\section*{The exchange splitting of H$_2^+$ from the large orders of its $1/R$ series}

\subsection*{Conventions and premises}

Atomic units are used. Two protons are fixed a distance $R$ apart, and $E$ is the nonrelativistic electronic energy without the repulsion $1/R$. As $R\to\infty$ the levels are labelled by the parabolic states $(n_1,n_2,m)$ of hydrogen. Here $m\ge0$ is the modulus of the angular momentum about the axis, and $n=n_1+n_2+m+1$.

Each label belongs to a pair of levels, even ($\sigma=+1$) and odd ($\sigma=-1$) under reflection in the midplane. The inversion parity is $\sigma(-1)^m$, so one level is gerade and the other ungerade. The splitting is $\Delta E=E_{\mathrm{odd}}-E_{\mathrm{even}}$. Both levels have the power series
\begin{equation}\label{series}
E\sim\sum_{N\ge0}a_NR^{-N}=-\frac{1}{2n^2}-\frac1R+O(R^{-2}),
\end{equation}
whose second term is the attraction by the distant proton. Let $S_+$ and $S_-$ be its Borel sums, continued to real $R$ from $\mathrm{Im}\,R>0$ and $\mathrm{Im}\,R<0$. The Borel ambiguity $\rho(R)$ is defined by $\mathrm{Im}\,S_\pm=\pm\rho$.

Three premises are made.
\begin{enumerate}
\item $R\to\infty$ at fixed quantum numbers. Solutions are matched at leading order; higher orders multiply each leading term by a power series in $1/R$ with real coefficients.
\item If all series, including those that multiply exponentially small terms, are Borel summed from the same side, the total is the real eigenvalue.
\item Apart from a part of alternating sign $(-1)^N$, the $a_N$ at large $N$ are fixed by the jump $S_+-S_-=2i\rho$ across the positive $R$ axis.
\end{enumerate}

\subsection*{Separation}

Let $r_a,r_b$ be the distances from the protons and $\phi$ the azimuth. Put $\xi=(r_a+r_b)/R$, $\eta=(r_a-r_b)/R$, $E=-1/(2\nu^2)$ and $p=R/(2\nu)$. With $\psi=v(\xi)w(\eta)e^{im\phi}/\sqrt{(\xi^2-1)(1-\eta^2)}$ and a separation constant $A$, the Schr\"odinger equation becomes
\begin{equation}\label{xi}
v''+\left[-p^2+\frac{2R\xi-A}{\xi^2-1}+\frac{1-m^2}{(\xi^2-1)^2}\right]v=0,
\end{equation}
\begin{equation}\label{eta}
w''+\left[-p^2+\frac{A}{1-\eta^2}+\frac{1-m^2}{(1-\eta^2)^2}\right]w=0.
\end{equation}
Near proton $a$ use $x=2p(1+\eta)$. For $p\to\infty$, (\ref{eta}) turns into Whittaker's equation,
\begin{equation}
\frac{d^2w}{dx^2}+\left[-\frac14+\frac{\beta_2}{x}+\frac{1-m^2}{4x^2}\right]w=0,\qquad \beta_2=\frac{A}{4p}.
\end{equation}
Equation (\ref{xi}) takes the same form in the variable $2p(\xi-1)$, with $\beta_1=(2R-A)/(4p)$. Hence $\beta_1+\beta_2=\nu$ at leading order.

Regularity at $\xi=1$ and decay at infinity require $\beta_1=n_1+(m+1)/2$. The $\eta$ interval ends at the other proton, so allow a shift: $\beta_2=n_2+(m+1)/2+\delta$. It changes $\nu$ by $\delta$. Since $dE/d\nu=\nu^{-3}$, it changes the energy by $\delta/n^3$, to first order in $\delta$ and leading order in $1/R$.

\subsection*{Matching across the barrier}

The solution regular at $x=0$ is Whittaker's function $M_{\beta_2,m/2}(x)$. For large $x$,
\begin{equation}\label{whit}
w\propto\frac{e^{x/2}x^{-\beta_2}}{\Gamma(-n_2-\delta)}+e^{\mp i\pi(n_2+\delta)}\frac{e^{-x/2}x^{\beta_2}}{\Gamma(n_2+m+1+\delta)}.
\end{equation}
Upper signs refer to $\mathrm{Im}\,x>0$, that is, to $\mathrm{Im}\,R>0$.

Inside the barrier the local decay rate in (\ref{eta}) is $p-2\beta_2/(1-\eta^2)$. The WKB solution of parity $\sigma$ is therefore
\begin{equation}
w\propto e^{p\eta}\left(\frac{1-\eta}{1+\eta}\right)^{\beta_2}+\sigma e^{-p\eta}\left(\frac{1+\eta}{1-\eta}\right)^{\beta_2}.
\end{equation}
For $1\ll x\ll p$, insert $p\eta=x/2-p$ and $(1+\eta)/(1-\eta)\simeq x/(4p)$. The coefficients of the growing and decaying terms then have the ratio $\sigma(4p)^{2\beta_2}e^{-2p}$. Equate this to the ratio in (\ref{whit}), and use the reflection formula $1/\Gamma(-n_2-\delta)=-(-1)^{n_2}\Gamma(n_2+1+\delta)\sin(\pi\delta)/\pi$:
\begin{equation}\label{quant}
e^{\pm i\pi\delta}\,\frac{\sin\pi\delta}{\pi}=-\sigma q,\qquad
q=\frac{(4p)^{2\beta_2}e^{-2p}}{\Gamma(n_2+1+\delta)\,\Gamma(n_2+m+1+\delta)}.
\end{equation}

\subsection*{Splitting and ambiguity}

Write $q=q_0(1+L\delta+\dots)$. The coefficient $L$ is real and includes the change of $p$ with $\delta$. At $\delta=0$, (\ref{series}) gives $2p=R/n+n+O(1/R)$, so
\begin{equation}
q_0\simeq\frac{(2R/n)^{2n_2+m+1}\,e^{-R/n-n}}{n_2!\,(n_2+m)!}.
\end{equation}
For functions of $R$, the sign $\simeq$ means equality up to a factor $1+O(1/R)$. The left side of the condition (\ref{quant}) is $\delta\pm i\pi\delta^2+\dots$, and one iteration gives
\begin{equation}
\delta=-\sigma q_0+(L\mp i\pi)\,q_0^2+\dots
\end{equation}
The first term is odd in $\sigma$ and splits the pair:
\begin{equation}\label{split}
\Delta E\simeq\frac{2q_0}{n^3}.
\end{equation}
The second term is common to both levels. It adds $\mp i\pi q_0^2/n^3$ to the energy; the part of the energy quadratic in $\delta$ is real at this order. By premise 2 the mean energy of the pair is real, so this imaginary term cancels $\mathrm{Im}\,S_\pm$:
\begin{equation}\label{rho}
\rho\simeq\frac{\pi q_0^2}{n^3}\simeq\pi n^3\left(\frac{\Delta E}{2}\right)^2.
\end{equation}
Written out,
\begin{equation}\label{form}
\rho=\pi C R^se^{-\kappa R}\left[1+\frac bR+O(R^{-2})\right],
\end{equation}
\begin{equation}\label{par}
\kappa=\frac2n,\qquad s=4n_2+2m+2,\qquad C=\frac{(2/n)^s\,e^{-2n}}{n^3\,[n_2!\,(n_2+m)!]^2}.
\end{equation}
The leading-order matching leaves $b$ undetermined.

\subsection*{Large orders}

For a fixed $R_c>0$, the Cauchy integral
\begin{equation}
F(R)=-\frac1\pi\int_{R_c}^\infty\frac{R\,\rho(R')}{R'\,(R-R')}\,dR'
\end{equation}
has $\mathrm{Im}\,F(R\pm i0)=\pm\rho(R)$ for $R>R_c$. It thus carries the jump of the Borel sum. Expand it in $1/R$. By premise 3, the nonalternating part of $a_N$ at large $N$ is
\begin{equation}
a_N\sim-\frac1\pi\int_{R_c}^\infty R^{N-1}\rho(R)\,dR.
\end{equation}
The integrand peaks near $R=N/\kappa$. So (\ref{form}) may be inserted and each term integrated from zero:
\begin{equation}\label{large}
a_N=-C\,\frac{\Gamma(N+s)}{\kappa^{N+s}}\left[1+\frac{b\kappa}{N+s-1}+O(N^{-2})\right].
\end{equation}

The lowest pair $(0,0,0)$ has $\kappa=2$, $s=2$ and $C=4e^{-2}$. For it,
\begin{equation}\label{ground}
\Delta E\simeq\frac4e\,Re^{-R},\qquad \rho\simeq\pi\left(\frac{\Delta E}{2}\right)^2,\qquad a_N\sim-e^{-2}\,(N+1)!\,2^{-N}.
\end{equation}
Its ambiguity is cancelled by the term $\mp4\pi i\,e^{-2}R^2e^{-2R}$ of the exponentially small expansion.

\subsection*{The inverse problem}

The table lists $u_N=-a_N/N!$ for one excited pair at the orders $N_k=2^kN_0$. The values are made for the exercise and rounded to four figures.

\begin{center}
\begin{tabular}{c|cccc}
$k$ & 0 & 1 & 2 & 3\\ \hline
$N_k$ & $100$ & $200$ & $400$ & $800$\\
$u_{N_k}$ & $2.432 \times 10^{7}$ & $7.569 \times 10^{8}$ & $2.384 \times 10^{10}$ & $7.567 \times 10^{11}$
\end{tabular}
\end{center}

Find $\kappa$, $s$, $C$ and $b$, with error bounds. Identify the state. Infer the leading terms of its splitting and of its ambiguity at $R=60$ bohr.

\subsection*{Inversion}

Use $\Gamma(N+s)/N!=N^{s-1}[1+s(s-1)/(2N)+O(N^{-2})]$ in (\ref{large}) and take the logarithm:
\begin{equation}\label{model}
\ln u_N=c+(s-1)\ln N-N\ln\kappa+\frac dN+r_N,
\end{equation}
\begin{equation}
c=\ln C-s\ln\kappa,\qquad d=\frac{s(s-1)}{2}+b\kappa.
\end{equation}
The remainder $r_N$ collects the higher orders and any alternating part. Assume $|r_N|\le D/N^2$ at the tabulated orders, with an assumed $D=200$. All error bounds below rest on this assumption.

Without $r_N$, the model (\ref{model}) is linear in $c$, $s$, $\ln\kappa$ and $d$. For $y_k=\ln u_{N_k}$ it reads
\begin{equation}
y_k=[c+(s-1)\ln N_0]+k\,(s-1)\ln2-2^kN_0\ln\kappa+2^{-k}\frac{d}{N_0}.
\end{equation}
Define the shift $Ty_k=y_{k+1}$. The operator $T-1$ removes a constant and turns $k$ into $1$. The operator $T-2$ removes $2^k$, and $2T-1$ removes $2^{-k}$. Apply in turn $(T-1)^2(2T-1)$, $(T-1)(T-2)(2T-1)$ and $(T-2)^2(2T-1)$, and set $k=0$:
\begin{equation}\label{kfit}
\ln\kappa=\frac{y_0-4y_1+5y_2-2y_3}{3N_0},
\end{equation}
\begin{equation}\label{sfit}
s=1+\frac{2y_0-7y_1+7y_2-2y_3}{\ln2},
\end{equation}
\begin{equation}\label{cfit}
c=-4y_0+12y_1-9y_2+2y_3-(s-1)\ln N_0.
\end{equation}

\subsection*{Propagation of errors}

Rounding changes each $y_k$ by less than $\epsilon=0.0005$. Together with the remainder, $y_k$ departs from the four-parameter model by at most
\begin{equation}
\epsilon_k=\epsilon+\frac{D}{N_k^2}.
\end{equation}
For $k=0,1,2,3$ these bounds are $0.0205$, $0.00550$, $0.00175$ and $8.12 \times 10^{-4}$.

Each estimate is a constant plus a sum $\sum_kw_ky_k$ with known weights $w_k$. It returns the true parameter when the departures vanish. By the triangle inequality its error is at most $\sum_k|w_k|\epsilon_k$, and the bound is reached when the departures are extreme and have the signs of the weights. Call this bound $\mathrm{err}$; a $\pm$ between numbers denotes it. From (\ref{kfit}) and (\ref{sfit}),
\begin{equation}
\mathrm{err}(\ln\kappa)=\frac{\epsilon_0+4\epsilon_1+5\epsilon_2+2\epsilon_3}{3N_0},
\end{equation}
\begin{equation}\label{errs}
\mathrm{err}(s)=\frac{2\epsilon_0+7\epsilon_1+7\epsilon_2+2\epsilon_3}{\ln2}=\frac{1}{\ln2}\left(18\epsilon+\frac{135}{32}\frac{D}{N_0^2}\right).
\end{equation}
For $c$, insert (\ref{sfit}) into (\ref{cfit}) before taking moduli. With $\ell=\log_2N_0$,
\begin{equation}
\mathrm{err}(c)=(4+2\ell)\epsilon_0+(12+7\ell)\epsilon_1+(9+7\ell)\epsilon_2+(2+2\ell)\epsilon_3.
\end{equation}
Bounds on logarithms are converted to relative errors at first order. The data give
\begin{equation}
\kappa=0.99999\pm0.00018,\qquad s=5.99\pm0.13,\qquad c=-6.01\pm0.79.
\end{equation}
The amplitude $e^c$ is thus uncertain by a factor of $2.2$. Most of $\mathrm{err}(c)$ is the term $\mathrm{err}(s)\ln N_0=0.62$: an error in the power is magnified on extrapolating from $N_0$ to $N=1$.

\subsection*{Identification of the state}

By (\ref{par}), $n=2/\kappa$ and $\mathrm{err}(n)=n\,\mathrm{err}(\ln\kappa)$. This gives $n=2.00002\pm0.00035$, so $n=2$.

The three pairs with $n=2$ are $(1,0,0)$, $(0,0,1)$ and $(0,1,0)$, with $s=2$, $4$ and $6$. They share $\kappa=1$ and $C=e^{-4}/8$, so it is the power $s$ that separates them. The interval found for $s$ contains $6$ and excludes $2$ and $4$. The state is $(n_1,n_2,m)=(0,1,0)$. The parity cannot be inferred, since both levels have the same $a_N$.

The tabulated $u_N$ are compared in the figure with the leading term $C\,\Gamma(N+s)/N!$ from (\ref{large}) for the three pairs, all with $\kappa=1$ and $C=e^{-4}/8$. On logarithmic axes the curves are nearly straight, with slopes close to $s-1$, and lie orders of magnitude apart. The data follow the curve of $(0,1,0)$, falling below it by 8 percent at $N=100$ and by only 1 percent at $N=800$, as expected of a correction of order $1/N$.

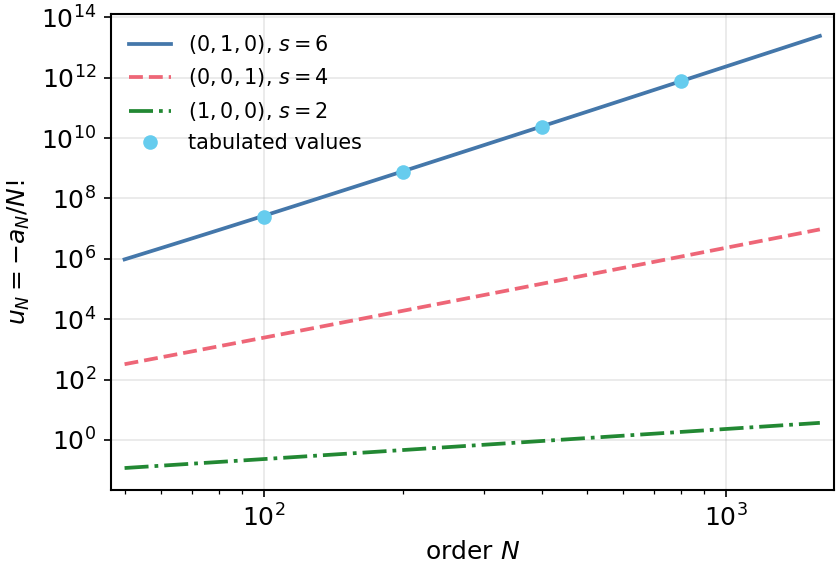

The identification survives a weaker assumption on the remainder. By (\ref{errs}), $s=4$ stays excluded for all $D$ below $3200$, and at that value $\mathrm{err}(n)$ is still $0.005$.

\subsection*{Amplitude with the integers fixed}

Now set $\kappa=1$ and $s=6$, so that $c=\ln C$ and $d=15+b$. Then $z_k=y_k-5\ln N_k$ equals $\ln C+d/N_k$ within $\epsilon_k$. Use the two highest orders, which have the smallest $\epsilon_k$. Since $N_3=2N_2$,
\begin{equation}
\ln C=2z_3-z_2,\qquad \mathrm{err}(\ln C)=\epsilon_2+2\epsilon_3,
\end{equation}
\begin{equation}
b=N_3(z_2-z_3)-15,\qquad \mathrm{err}(b)=N_3(\epsilon_2+\epsilon_3).
\end{equation}
The results are $C=0.002291$, within $0.34$ percent, and $b=-8.5\pm2.05$. Fixing the integers has reduced the bound on the logarithm of the amplitude by a factor of $230$.

Two checks follow. The unused points $z_0$ and $z_1$ miss the fitted line by $0.0052$ and $4 \times 10^{-4}$, less than $\epsilon_0$ and $\epsilon_1$. The amplitude $e^{-4}/8=0.002289$ from (\ref{par}), which did not enter the fit, lies within the bound on $C$.

\subsection*{The inferred splitting}

Solve (\ref{rho}) for the splitting and insert (\ref{form}):
\begin{equation}
\Delta E\simeq2\sqrt{\frac{C}{n^3}}\;R^{s/2}e^{-\kappa R/2}=BR^3e^{-R/2},\qquad B=\sqrt{\frac C2}.
\end{equation}
The square root halves the relative error, so $B=0.03384\pm0.00006$. This agrees with $e^{-2}/4=0.03383$ from (\ref{split}).

At $R=60$ bohr the leading terms are
\begin{equation}
BR^3e^{-R/2}=6.84 \times 10^{-10}\ \mathrm{hartree},\qquad \pi CR^6e^{-R}=2.94 \times 10^{-18}\ \mathrm{hartree}.
\end{equation}
Their relative bounds, $0.17$ and $0.34$ percent, do not cover the factors $1+O(1/R)$. For the ambiguity, the first such correction follows from the data: $1+b/R=0.86\pm0.03$.

For the splitting, solve (\ref{xi}) and (\ref{eta}) at the same $R$ by diagonalisation in Laguerre and Legendre bases, and find the $\nu$ at which both give the same $A$, with the mismatch in $A$ linearised between the trial values $\nu=1.872$ and $\nu=1.874$. The result is $\Delta E=6.25 \times 10^{-10}$ hartree, which is $0.91$ times the inferred leading term. The relation between $\rho$ and $\Delta E$ in (\ref{ground}) lacks the factor $n^3$; applied to this pair it would turn the same $C$ into $1.93 \times 10^{-9}$ hartree, larger than the leading term by $\sqrt8$.